Polaronic hardening of the Coulomb gap: what if several dipoles flip at once?

1. The model and the result

Add an electron to an empty localised site while every other charge stays frozen. The cost E > 0, measured from the Fermi level, is the bare single-particle energy; removal is treated in the same way with |E|. Around the site lie compact dipoles, each a pair of states between which one electron can hop. Without the added charge a hop costs ω ≥ 0 and changes the dipole moment by a vector of length p. With the charge at distance r, the hop costs

ω − V cos θ/r², with V = e p/(4π ε₀ κ) in SI units.

Here e > 0 is the elementary charge, κ is the relative permittivity, and θ is measured from the direction that the field favours. If the hop cost is negative, call its magnitude the gain s = V cos θ/r² − ω.

Premises: the dipoles are point-like, independent and Poisson distributed, their orientations are isotropic, and flipped dipoles do not interact with each other. In three dimensions (3D) they have a constant density Φ per volume and energy, and the continuum is continued to r = 0.

The ground state is stable only if adding the electron and flipping a dipole costs energy in total. Hence no dipole may have s > E.

Pause and predict: how does the mean number N(E) of forbidden dipoles grow as E falls?

For fixed u = cos θ > 0, integrate the allowed interval of ω, of length Vu/r² − E, over space:

∫ 4πr² (Vu/r² − E) dr = (8π/3)(Vu)^(3/2)/E^(1/2), from r = 0 to (Vu/E)^(1/2).

The isotropic average of u^(3/2) over u > 0 is 1/5, with the unfavourable half of the directions contributing zero. Therefore

N(E) = (Δ/E)^(1/2), Δ = (8πΦ/15)² V³.

The Poisson probability of finding no forbidden dipole is

P₁(E) = exp[−(Δ/E)^(1/2)].

To turn this into a density of states, distinguish the bare electron from the dressed one, whose dipoles have relaxed. The dressed energy ε is E minus the relief supplied by the dipoles. Take as a further premise the Efros–Shklovskii law for dressed charges, G(ε) = B ε^(D−1) in D dimensions, with the relief independent of ε. The bare density is then

g(E) = ∫ B (E − s)^(D−1) dP(s), from s = 0 to E,

where P(s) is the probability that the relief is at most s. In 3D, g lies below B E² P(E) and above B (ηE)² P((1−η)E) for every η between 0 and 1. Since η can be taken as small as desired, g has the same leading exponent as P. With P₁, the bare gap hardens as exp[−(Δ/|E|)^(1/2)], while the dressed density keeps its E² law.

2. Where the assumption enters

The condition "no dipole may have s > E" tests one flip at a time. It takes the relief to be the largest single gain. Yet two gains, each below E, can add up to more than E. Independent dipoles can all flip, so the full relief is the sum S of all gains, and the full condition is S ≤ E. Call its probability P(E). Since S is at least as large as the largest gain, P ≤ P₁.

Pause and predict: do the individually harmless dipoles matter more in 3D or in two dimensions (2D)?

Let n(s) = −dN/ds be the density of gains. In 3D, n(s) = ½Δ^(1/2) s^(−3/2). The mean sum of gains below E is

∫ s n(s) ds = (ΔE)^(1/2), from 0 to E.

Its ratio to E is (Δ/E)^(1/2), which grows without bound as E falls.

In 2D, with the three-dimensional 1/r² field kept, the number of sites within reach of a gain s scales as 1/s. Thus n(s) = λ/s for small s, with a dimensionless λ found below. The mean sum of gains below E is now λE, a fixed fraction of E.

3. The first correction: two dipoles

At second order in the dipole density, the new failures come from pairs whose members are separately harmless but jointly sufficient. Their mean number is

W₂ = ½ ∬ n(s₁) n(s₂) ds₁ ds₂, with s₁ < E, s₂ < E, s₁ + s₂ > E.

To this order, ln P = −N − W₂.

Pause and predict: in 2D, can W₂ depend on E?

Set s₁ = Eu and s₂ = Ev. In 2D every factor E cancels:

W₂ = ½λ² ∫ [−ln(1 − u)]/u du = π²λ²/12, from u = 0 to 1.

The first correction multiplies the 2D probability by 1 − π²λ²/12 and leaves the power of E alone.

In 3D the inner integral over v is 2[(1 − u)^(−1/2) − 1], and the remaining one gives

W₂ = Δ/(2E).

This equals the one-flip exponent (Δ/E)^(1/2) at E = Δ/4 and exceeds it at lower E. An expansion in pairs therefore cannot describe the 3D limit E → 0, and all flips have to be summed.

4. All flips together

For Poisson gains, Campbell's theorem gives the mean of e^(−tS) as exp[−∫(1 − e^(−ts)) n(s) ds]. In 3D the integral is (πΔt)^(1/2). This is the transform of a one-sided Lévy distribution, so

P(E) = erfc[(πΔ/(4E))^(1/2)].

Pause and predict: which power of 1/E now stands in the exponent?

The leading behaviour of erfc(z) at large z is exp(−z²), up to a power of z. So −ln P approaches πΔ/(4E): the exponent of Δ/E changes from 1/2 to 1. The square-root law belongs to the one-flip criterion, and for these independent dipoles it is an upper bound on P. At E = Δ/4 the one-flip probability is 0.135, and the full one is 0.0122.

Δ/E is the only variable in the two 3D probabilities; plotted against it are the one-flip exponent −ln P₁, the full exponent −ln P and the limiting form πΔ/(4E), with both axes logarithmic. At small Δ/E the two exponents merge, while at large Δ/E the full one rises away from the square-root law and approaches the steeper limiting line. The vertical line marks E = Δ/4, where the two are already clearly apart.

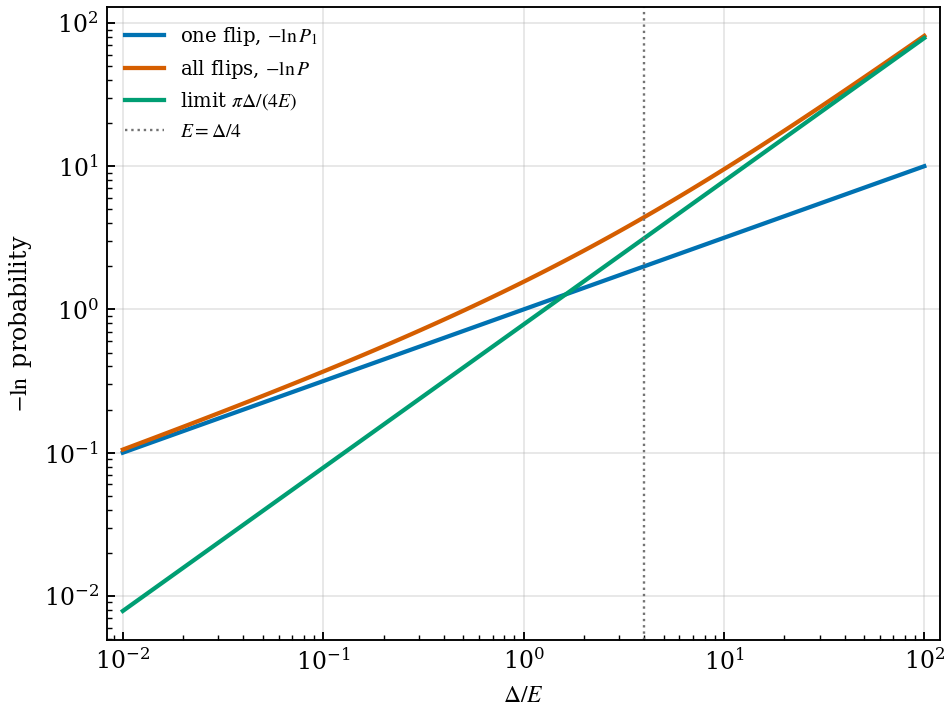

In 2D, write P/P₁ as the probability that the gains below E sum to at most E, given that no gain exceeds E. This ratio depends on n(s) below E and on nothing above it. One may therefore choose a convenient continuation, n(s) = λ e^(−s/T)/s, and let E/T → 0. Campbell's integral is then λ ln(1 + tT), so S follows a gamma distribution, and

P → (E/T)^λ/Γ(1 + λ).

For the same n(s), N(E) → λ[ln(T/E) − γ], where γ is Euler's constant. Hence P₁ → e^(γλ)(E/T)^λ, and the auxiliary energy T cancels:

P/P₁ = e^(−γλ)/Γ(1 + λ).

Expanding the logarithm gives −π²λ²/12 at lowest order, which is the pair term again.

5. How large it is on a square lattice

Put the charge at the origin of a square lattice with spacing a. Every other site carries a Poisson number of dipoles, with mean ν per unit energy, and their orientations are isotropic in the plane. Let U = V/a² be the largest field energy at a nearest neighbour, and take ν constant from zero energy up to U.

Pause and predict: which property of the lattice fixes λ?

A gain above s requires a site with r²/a² < U cos θ/s. For small s there are πU cos θ/s such sites to leading order. The planar average of cos θ over favourable directions, with the others contributing zero, is 1/π. Thus n(s) = νU/s, and

λ = νU.

The density of sites fixes λ; their detailed arrangement affects N(E) through an additive constant. To find it, use the lattice sum

Σ a²/r² = π ln M + K, over 0 < r²/a² ≤ M, as M → ∞,
K = π[2γ + ln(4π³/Γ(1/4)⁴)].

K is Sierpiński's constant. Summing U cos θ a²/r² − E up to M = U cos θ/E and averaging over θ gives, for E/U → 0,

N(E) = λ[ln(U/E) + K/π + ln 2 − 2].

The 2D integral with inner radius a gives the same expression without K/π. The lattice therefore lowers P₁ by the factor e^(−λK/π) relative to the integral. P falls by the same factor, so the multi-flip ratio P/P₁ is unchanged.

Now insert assumed model parameters: a = 10 nm, p = eℓ with hop length ℓ = 3 nm, κ = 10, and ν = 0.1 meV⁻¹. They give U = 4.32 meV and λ = 0.432. The comparison is made at U/E = 1000.

Quantity | Value
One-flip count N from the integral | 2.42
One-flip count N from the lattice | 2.77
Lattice shift λK/π | 0.355
Pair correction π²λ²/12 | 0.153
All-flip correction −ln(P/P₁) | 0.128
Ratio P/P₁ | 0.880

Dropping the one-flip assumption lowers the 2D probability by 12.0 per cent. The pair term alone overstates the reduction in ln P, and the full correction is smaller than the shift caused by replacing the integral with the lattice sum.

6. What happens to the 2D gap

Pause and predict: does the percentage carry over to the density of states?

Integrating the expression for g by parts in 2D gives g(E) = B ∫ P(s) ds from 0 to E. For P ∝ E^λ this is B E P(E)/(1 + λ). The same factor 1/(1 + λ) appears with P₁, so the density is lowered by the same percentage. Its power is 1 + λ under either criterion.

A linear law up to logarithms follows if the density of gains itself carries a falling logarithm, n(s) = b/[s ln(W/s)], with constants b and W and with s well below W. Then N(E) = b ln ln(W/E) plus a constant, so P₁ ∝ [ln(W/E)]^(−b) and g is linear in E times this logarithmic factor.

Do several flips spoil that law? The mean sum of gains below E is less than bE/ln(W/E). By Markov's inequality, the probability that this sum exceeds E is less than b/ln(W/E), which tends to zero. Thus P/P₁ → 1, and the linear law with its logarithmic factor survives.

The assumption therefore has different weight in the two dimensions. For independent dipoles with a constant density in energy, dropping it changes a prefactor in 2D but changes the exponent of Δ/|E| from 1/2 to 1 in 3D. The dressed density keeps its assumed |E|^(D−1) law in both cases.